Dear colleague,

Your closed oxide cells hold so few particles that the average of a product and the product of averages must be kept apart. The stationary law below shows which of them gives the ratio of the rate constants. I derive it twice for a general network and then apply it to mobile hydrogen A, empty traps B and filled traps C in a model gate-oxide cell, with A + B ⇌ C.

## Conventions and the law

A complex $y$ is the list of particle numbers $y_i$ on one side of a reaction. The network has finitely many complexes and reactions $y\to y'$ with $y\neq y'$. I write $|y|=\sum_i y_i$, $x^y=\prod_i x_i^{y_i}$ and $n!=\prod_i n_i!$. Concentrations $x_i$ are numbers per volume, and $\kappa_{yy'}x^y$ is the number of reaction events per volume and time. A pair without a reaction has $\kappa_{yy'}=0$.

In a well-mixed cell of volume $V$ with counts $n$, the probability per time of the jump $n\to n-y+y'$ is

$$\lambda_{yy'}(n)=\kappa_{yy'}V^{1-|y|}\frac{n!}{(n-y)!},$$

and it is zero if some $n_i<y_i$. A state $c$ with all $c_i>0$ is complex-balanced if, for every complex $y$,

$$\sum_{y'}\kappa_{yy'}c^y=\sum_{y'}\kappa_{y'y}c^{y'}. \tag{1}$$

A closed class $\Gamma$ is a set of mutually reachable count states that no jump leaves. The law states that on each closed class the stationary probability is

$$\pi(n)=\frac{1}{Z_\Gamma}\prod_i\frac{(Vc_i)^{n_i}}{n_i!},\qquad n\in\Gamma, \tag{2}$$

where $Z_\Gamma$ normalises the sum over $\Gamma$.

Both routes end with one theorem on Markov chains: on a closed class, a positive, normalised solution of the stationary master equation with finite mean total jump rate is the unique stationary law. It follows that every complex-balanced $c$ of the network gives the same $\pi$ on $\Gamma$, so $c$ need not match the particle totals of your cell.

## First route: balance the flows state by state

Let $w(n)=\prod_i (Vc_i)^{n_i}/n_i!$, with $w(n)=0$ if any count is negative. Cancelling factorials gives

$$w(n)\lambda_{yy'}(n)=V\kappa_{yy'}c^y\,w(n-y). \tag{3}$$

The total flow out of state $n$ is therefore

$$V\sum_y w(n-y)\sum_{y'}\kappa_{yy'}c^y .$$

A jump $y'\to y$ that arrives at $n$ starts from $n-y+y'$. By (3) it carries the flow $V\kappa_{y'y}c^{y'}w(n-y)$. The total flow into $n$ is

$$V\sum_y w(n-y)\sum_{y'}\kappa_{y'y}c^{y'} .$$

By (1) the inner sums agree for each $y$, so $w$ solves the stationary master equation at every $n$.

It remains to show that no flow enters $\Gamma$ from outside. Take a reaction $y\to y'$ and let $S$ be the set of complexes reachable from $y'$. No reaction leaves $S$. Summing (1) over $S$ then shows that the flow into $S$ is zero too. If $y$ lay outside $S$, the reaction $y\to y'$ would carry a positive flow into $S$, a contradiction. Hence a chain of reactions leads from $y'$ back to $y$.

After a jump $n\to n-y+y'$ this chain can be followed in the cell, because each intermediate state $n-y+y''$ contains the complex $y''$ that reacts next. Every jump can thus be undone by later jumps. A state with a jump into $\Gamma$ is then reachable from $\Gamma$, and so belongs to it.

The restriction of $w$ to $\Gamma$ therefore solves the stationary equation there. Its sum is at most $\exp(V\sum_i c_i)$. By (3), the sum of $w\lambda_{yy'}$ is at most $V\kappa_{yy'}c^y\exp(V\sum_i c_i)$. Both are finite, and the theorem gives (2).

## Second route: solve for the generating function

Let $p(n,t)$ be a probability on all count states and $G(z,t)=\sum_n p(n,t)z^n$. With $\partial^y=\prod_i\partial^{y_i}/\partial z_i^{y_i}$,

$$\sum_n p(n,t)\frac{n!}{(n-y)!}z^{n-y}=\partial^yG .$$

A jump replaces $z^n$ by $z^{n-y+y'}$, so the master equation becomes

$$\frac{\partial G}{\partial t}=\sum_{y,y'}\kappa_{yy'}V^{1-|y|}\left(z^{y'}-z^{y}\right)\partial^yG. \tag{4}$$

Try a function that each derivative merely multiplies by a constant:

$$G(z)=\exp\Big[V\sum_i c_i(z_i-1)\Big],\qquad \partial^yG=V^{|y|}c^yG .$$

The right side of (4) turns into

$$VG\sum_y z^y\sum_{y'}\left(\kappa_{y'y}c^{y'}-\kappa_{yy'}c^y\right),$$

which vanishes by (1). Distinct complexes have linearly independent monomials $z^y$. The trial function is therefore stationary if and only if $c$ is complex-balanced.

Its coefficients are independent Poisson probabilities,

$$p(n)=\prod_i e^{-Vc_i}\frac{(Vc_i)^{n_i}}{n_i!}.$$

The mean rate of reaction $y\to y'$ in this ensemble is $\kappa_{yy'}V^{1-|y|}\partial^yG$ at $z=1$ (all $z_i=1$), which equals $V\kappa_{yy'}c^y$ and is finite.

Now sum the stationary master equation over $\Gamma$. The flow into $\Gamma$ must equal the flow out, which is zero. Since $p$ is positive at every state, no jump enters $\Gamma$. The equations inside $\Gamma$ thus close among themselves, and dividing $p$ by its sum over $\Gamma$ gives a solution with finite mean total rate. The factor $e^{-V\sum_i c_i}$ cancels, and the theorem again gives (2).

## What this says about your trap cells

For A + B ⇌ C let the jump rates be $r_{\rm on}n_An_B$ and $r_{\rm off}n_C$. Then $r_{\rm on}=\kappa_{\rm on}/V$ and $r_{\rm off}=\kappa_{\rm off}$. I define the dimensionless ratio

$$K=\frac{r_{\rm off}}{r_{\rm on}}=\frac{V\kappa_{\rm off}}{\kappa_{\rm on}} .$$

Complex balance reads $\kappa_{\rm on}c_Ac_B=\kappa_{\rm off}c_C$. The cell conserves $N_A=n_A+n_C$ and $N_B=n_B+n_C$, both at least 1. With $n=n_C$, law (2) becomes

$$\pi(n)\propto\frac{K^{-n}}{(N_A-n)!\,(N_B-n)!\,n!},\qquad 0\le n\le\min(N_A,N_B).$$

Hence $(N_A-n)(N_B-n)\pi(n)=K(n+1)\pi(n+1)$, where $\pi$ is zero beyond the largest $n$. Summing over $n$ gives

$$\frac{\langle n_An_B\rangle}{\langle n_C\rangle}=\frac{r_{\rm off}}{r_{\rm on}}=K .$$

Because $n_A$ and $n_B$ both fall by one when $n_C$ rises by one, their covariance is the variance of $n_C$. Therefore

$$\frac{\langle n_A\rangle\langle n_B\rangle}{\langle n_C\rangle}=K-\frac{\operatorname{Var}(n_C)}{\langle n_C\rangle}<K .$$

The inequality is strict because $n_C=0$ and $n_C=1$ both have positive probability.

For a worked case I take a cubic model cell with these assumed parameters: edge 3 nm, $N_A=$ 3, $N_B=$ 2, $\kappa_{\rm on}=$ 10⁻¹⁸ cm³/s and $\kappa_{\rm off}=$ 50 s⁻¹. They give $K=$ 1.35.

| Filled traps $n_C$ | Probability |
|---|---|
| 0 | 0.114 |
| 1 | 0.509 |
| 2 | 0.377 |

The mean is $\langle n_C\rangle=$ 1.26 and the variance is 0.422. Multiplying counts within each cell before averaging gives $\langle n_An_B\rangle/\langle n_C\rangle=$ 1.35. Averaging first gives $\langle n_A\rangle\langle n_B\rangle/\langle n_C\rangle=$ 1.02, which is 24.8 percent below $K$.

The edge length of the cell is varied in the figure, with $N_A=$ 3, $N_B=$ 2, $\kappa_{\rm on}=$ 10⁻¹⁸ cm³/s and $\kappa_{\rm off}=$ 50 s⁻¹ held fixed, and both ratios are divided by the $K$ of each cell. Multiplying first gives $K$ at every edge length, while averaging first falls short of it, by the largest fraction in the smallest cells.

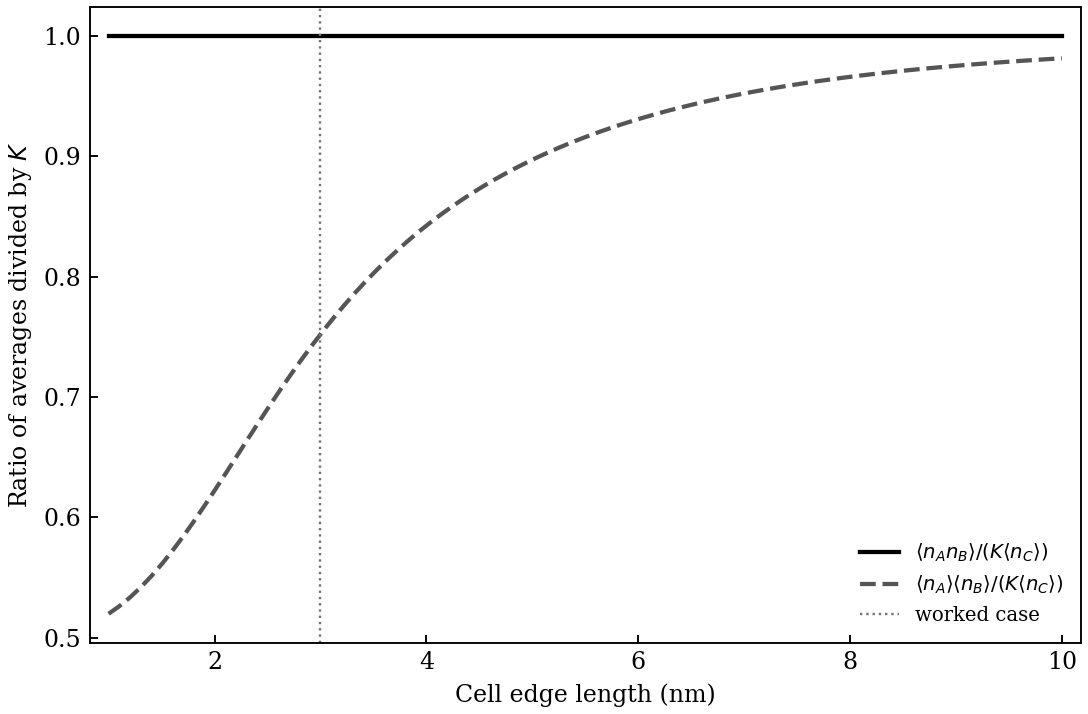

So please record $n_A$, $n_B$ and $n_C$ jointly, cell by cell. The relation $\langle n_An_B\rangle=K\langle n_C\rangle$ is linear in the averages, so you may pool cells with different totals, provided they share $V$ and both rate constants.

## What each route assumes

Both routes assume a well-mixed cell of constant volume, time-independent rate constants, the mass-action jump rates above, a finite reaction list and a positive complex-balanced state.

- **The first route** works with the weights of individual states. It uses (1) a second time, on the graph of complexes, to show that every jump can be undone.
- **The second route** assumes a generating function that can be differentiated term by term at $z=1$, which the Poisson form satisfies. It embeds your closed cell in an auxiliary ensemble with fluctuating totals, and it isolates the class by conservation of probability.

Neither route assumes detailed balance. Suppose a filled trap C changes to a second configuration D before it releases its hydrogen, in the one-way cycle A + B → C → D → A + B with rate constants $\kappa_1,\kappa_2,\kappa_3$. A positive state with $\kappa_1c_Ac_B=\kappa_2c_C=\kappa_3c_D$ is complex-balanced, although no step has a reverse. Law (2) therefore holds for this driven cell as well.